# Flat-band roll-off from oxygen transfer through a thin interlayer

I follow oxygen atoms from a high-permittivity oxide $M\mathrm{O_2}$ through an SiO₂ interlayer to the silicon, and I count the charge they leave behind.

My conventions:

- The coordinate $z$ starts at the gate and points towards the silicon, and $e>0$ is the elementary charge.
- The interlayer has the area-averaged thickness $x(t)$, with $x(0)=x_0$, and contains $N_{ox}$ formula units of SiO₂ per volume.
- The high-permittivity oxide has the absolute permittivity $\varepsilon$.
- The flat-band voltage $V_{FB}$ is the gate voltage, relative to the substrate, at which the silicon bands are flat.
- I write $\Delta V = V_{FB}(0)-V_{FB}(t)$, so a positive $\Delta V$ is a fall.

## Problem 1: How fast does the interlayer thicken?

Neutral oxygen atoms dissolve in the interlayer at its upper face with a fixed concentration $C^*$. They diffuse with diffusivity $D$ and react at the silicon so fast that their concentration there is zero. The profile is quasi-steady. Find $x(t)$.

**Solution.** In a quasi-steady profile without sources the flux does not depend on position, so the concentration falls linearly from $C^*$ to zero over the length $x$. Fick's law gives the flux of atoms towards the silicon:

$$J=\frac{DC^*}{x}.$$

One new formula unit of SiO₂ needs two oxygen atoms. A layer of thickness $dx$ holds $N_{ox}\,dx$ formula units per area and therefore takes up $2N_{ox}\,dx$ atoms per area:

$$2N_{ox}\frac{dx}{dt}=\frac{DC^*}{x}.$$

I separate the variables and integrate from $x_0$ to $x$:

$$\int_{x_0}^{x}2x'\,dx'=\frac{DC^*}{N_{ox}}\,t .$$

The left side is $x^2-x_0^2$, so

$$x^2=x_0^2+Bt,\qquad B=\frac{DC^*}{N_{ox}}.$$

The growth rate is $dx/dt=B/(2x)$. A thicker interlayer grows more slowly because the same concentration drop is spread over a longer path.

## Problem 2: How much charge does the growth leave behind?

All the oxygen for the new SiO₂ comes from $M\mathrm{O_2}$. Each atom leaves as a neutral atom, and the vacancy it leaves gives two electrons to the gate. Find the vacancy charge $Q$ per area after time $t$.

**Solution.** In Kröger–Vink notation, where $\mathrm{O_O^{\times}}$ is an oxygen atom on its own site and $\mathrm{V_O^{\bullet\bullet}}$ a vacancy of charge $+2e$ relative to that site, one formula unit of growth reads

$$2\,\mathrm{O_O^{\times}}+\mathrm{Si}\;\rightarrow\;2\,\mathrm{V_O^{\bullet\bullet}}+4e^-_{\text{gate}}+\mathrm{SiO_2}.$$

Atoms and charge both balance. The ledger per formula unit of SiO₂ is:

| Item | Count |
|---|---|
| oxygen atoms transferred | 2 |
| vacancies left in $M\mathrm{O_2}$ | 2 |
| electrons passed to the gate | 4 |
| vacancy charge | $+4e$ |

The number of vacancies per area is the time integral of the flux. With $DC^*=N_{ox}B$ this is

$$n_V=\int_0^t\frac{N_{ox}B}{\sqrt{x_0^2+Bt'}}\,dt'=2N_{ox}\left[\sqrt{x_0^2+Bt}-x_0\right].$$

This equals two atoms for each formula unit in the added thickness $x-x_0$, as it must. The charge per area is

$$Q=2e\,n_V=4eN_{ox}\left[\sqrt{x_0^2+Bt}-x_0\right].$$

## Problem 3: What does this charge do to the flat-band voltage?

The vacancies form a sheet of charge $Q$ per area at the distance $d$ from the gate, inside the high-permittivity oxide. The interlayer and its interfaces carry no net charge, and the work functions and interface dipoles do not change during the growth. Find the change in $V_{FB}$. Then replace the sheet by a distribution $\rho(z)$ in an oxide of thickness $T$.

**Solution.** At flat band the field at the silicon surface is zero. With no charge in the interlayer or at its interfaces, Gauss's law carries this zero field through the interlayer and up to the vacancy sheet. Across the sheet the displacement rises by $Q$ in the direction of $+z$. It is zero behind the sheet, so in front of it

$$E(z)=-\frac{Q}{\varepsilon},\qquad 0<z<d.$$

The potential of the gate relative to the region behind the sheet is

$$\phi(0)-\phi(d)=\int_0^d E\,dz=-\frac{Qd}{\varepsilon}.$$

The remaining contributions to $V_{FB}$ are unchanged by premise. Hence

$$\Delta V=\frac{Qd}{\varepsilon}.$$

The gate surface carries the charge $\varepsilon E(0)=-Q$ per area, which is the charge of the electrons it received in Problem 2. The vacancies and these electrons form a dipole layer of width $d$.

For a distribution, the field at $z$ is set by the charge between $z$ and $T$:

$$E(z)=-\frac1\varepsilon\int_z^T\rho(z')\,dz'.$$

I integrate over $z$ and exchange the order of integration. The charge at $z'$ contributes over the length $z'$, so

$$\Delta V=\frac1\varepsilon\int_0^T z\,\rho(z)\,dz=\frac{Q\bar z}{\varepsilon},\qquad \bar z=\frac{1}{Q}\int_0^T z\,\rho(z)\,dz .$$

The sheet formula therefore also serves for a distribution if $d$ denotes the centroid $\bar z$.

Two consequences follow. The interlayer thickness has no direct electrostatic part in $\Delta V$, because the interlayer is free of field at flat band. It acts through the amount of oxygen it lets pass. And if I define the effective work function of the gate as $\Phi_{\text{eff}}=\Phi_s+eV_{FB}$, with a fixed substrate work function $\Phi_s$, then $\Phi_{\text{eff}}$ falls by $e\,\Delta V$.

## Problem 4: What is the roll-off, and when does it go as $1/x_0$?

Combine the three results. Find the limit for a thick interlayer at fixed $Bt$, and bound the error of that limit.

**Solution.** Inserting $Q$ into $\Delta V=Qd/\varepsilon$ gives

$$\boxed{\;\Delta V=K\left[\sqrt{x_0^2+Bt}-x_0\right],\qquad K=\frac{4eN_{ox}d}{\varepsilon}\;}$$

To see the thick limit without subtracting two nearly equal lengths, I multiply and divide by the sum of the two terms:

$$\Delta V=\frac{K\,Bt}{\sqrt{x_0^2+Bt}+x_0}.$$

For $x_0^2\gg Bt$ the denominator tends to $2x_0$, and

$$\Delta V\;\to\;\Delta V_\infty=\frac{K\,Bt}{2x_0}=\frac{2eN_{ox}d\,Bt}{\varepsilon x_0}.$$

With $B=DC^*/N_{ox}$ this becomes $\Delta V_\infty=2ed\,DC^*t/(\varepsilon x_0)$. The formula-unit density cancels. What remains is the initial flux $DC^*/x_0$, running for the time $t$, with a charge $2e$ left behind per atom.

For the error I set $u=Bt/x_0^2$ and $s=\sqrt{1+u}$. Then $\Delta V/\Delta V_\infty=2/(1+s)$, which is below 1 for $u>0$. From below I use $u=s^2-1$:

$$\frac{2}{1+s}-\left(1-\frac u4\right)=\frac{(s-1)^2(s+3)}{4(s+1)}\ge 0 .$$

So the ratio lies between two simple bounds:

$$1-\frac u4\;\le\;\frac{\Delta V}{\Delta V_\infty}\;\le\;1 .$$

The $1/x_0$ law overestimates the fall, and its error is at most the fraction $u/4$ of $\Delta V_\infty$.

The local exponent shows how the power law sets in:

$$\frac{\partial\ln\Delta V}{\partial\ln x_0}=-\frac{x_0}{\sqrt{x_0^2+Bt}} .$$

It tends to $-1$ for a thick interlayer and to 0 as $x_0\to0$. It is negative for every $x_0>0$, so a thinner starting interlayer gives a larger fall. This is the roll-off.

## Problem 5: Down to what thickness do the vacancies stay doubly charged?

Before any vacancy field has built up, moving an electron pair from a neutral vacancy to the gate gains the energy $E_V$ per electron. I treat the field of the other vacancies by its lateral average. Find the smallest $x_0$ for which the charging premise of Problem 2 is energetically favoured at flat band.

**Solution.** By Problem 3 the sheet lies at the potential $\phi(d)-\phi(0)=+\Delta V$ relative to the gate. This lowers the energy of an electron at the sheet by $e\,\Delta V$, so the gain per transferred electron shrinks to $E_V-e\,\Delta V$. The doubly charged state is favoured over the neutral one as long as

$$e\,\Delta V<E_V .$$

At the limit the added thickness has the value $\delta=E_V/(eK)$. I solve $\sqrt{x_0^2+Bt}=x_0+\delta$ by squaring:

$$Bt=2x_0\delta+\delta^2\quad\Rightarrow\quad x_{\min}=\frac{Bt-\delta^2}{2\delta},\qquad \delta<\sqrt{Bt}.$$

Since $\Delta V$ decreases with $x_0$, the condition is met for every $x_0>x_{\min}$. The boxed formula may be used in that range.

## Problem 6: Re/ZrO₂ on SiO₂

A model stack of the type Re/ZrO₂/SiO₂/Si starts with 2 nm of SiO₂ and is annealed for 10 s. Find the fall of the flat-band voltage, test the $1/x_0$ limit, and find the anneal time at which the fall reaches 0.1 V.

**Solution.** Here $M$ is Zr, and the ledger of Problem 2 applies to ZrO₂ as it stands. The parameters below are assumed, so the results belong to the model and are not measured properties of the materials.

| Assumed parameter | Value |
|---|---|
| $N_{ox}$ | 2.2 × 10²² cm⁻³ |
| relative permittivity $\varepsilon/\varepsilon_0$ | 20 |
| vacancy distance $d$ | 1 nm |
| parabolic constant $B$ | 0.002 nm²/s |
| energy gain $E_V$ | 1.5 eV |

**Check of the limit.** The anneal gives $Bt=$ 0.020 nm², so $u=Bt/x_0^2=$ 0.0050. By the bound of Problem 4 the $1/x_0$ law errs by at most 0.12 percent. The local exponent is −0.9975. The thick limit applies.

**Oxygen and charge.** The average interlayer thickness grows by 0.00499 nm. This is an area average, so it may be smaller than an atomic distance. It leaves $n_V=$ 2.20 × 10¹³ vacancies per cm².

**Voltage.** The prefactor is $K=$ 79.6 V per nm of added SiO₂. The full formula gives

$\Delta V=$ 0.3976 V,

and the thick limit gives $\Delta V_\infty=$ 0.3981 V. The flat-band voltage falls by this amount, and the effective work function falls by the same number of eV.

**Dependence on thickness.** With $Bt$ and $d$ held fixed, half and twice the starting thickness give:

| $x_0$ (nm) | $\Delta V$, full (V) | $\Delta V_\infty$ (V) |
|---|---|---|
| 1.0 | 0.7922 | 0.7962 |
| 2.0 | 0.3976 | 0.3981 |
| 4.0 | 0.1990 | 0.1990 |

Halving the interlayer multiplies the full fall by 1.993, against a factor of 2 in the limit.

**Charge state.** Problem 5 gives $x_{\min}=$ 0.521 nm. All three thicknesses in the table lie above it, so their vacancies stay doubly charged in the model.

The fall $\Delta V$ of the flat-band voltage is plotted against the starting thickness $x_0$, in full and in the thick limit, for an anneal of 10 s and the assumed parameters of the table. It rises ever more steeply towards thin interlayers and reaches $E_V/e$ at $x_{\min}$. The two curves separate visibly only below $x_{\min}$, where the doubly charged state is no longer favoured and the formula no longer applies.

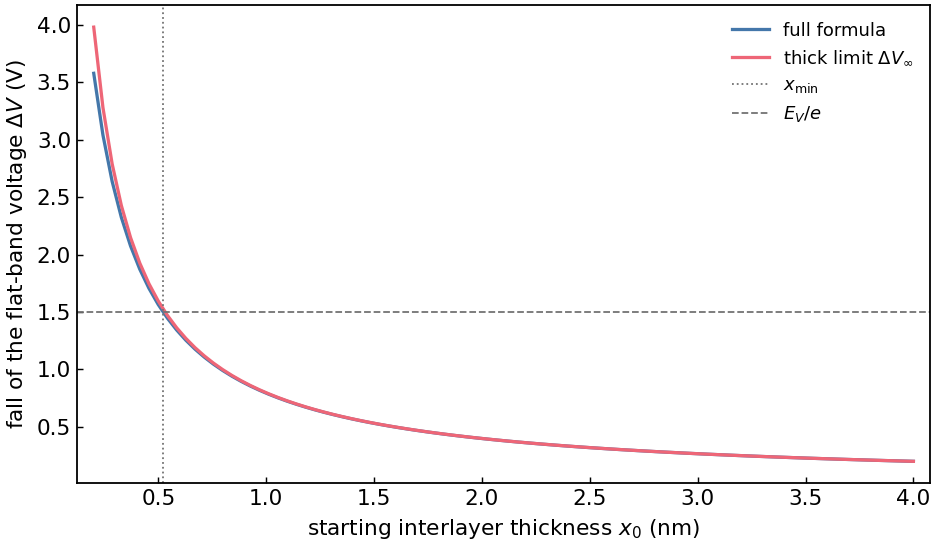

**Anneal time.** A fall $V_m$ corresponds to the added thickness $\delta_m=V_m/K$. Squaring as in Problem 5 gives

$$t_m=\frac{2x_0\delta_m+\delta_m^2}{B}.$$

For $V_m=$ 0.1 V this is 2.51 s. In the thick limit the term $\delta_m^2$ drops out, and the permitted time grows in proportion to $x_0$.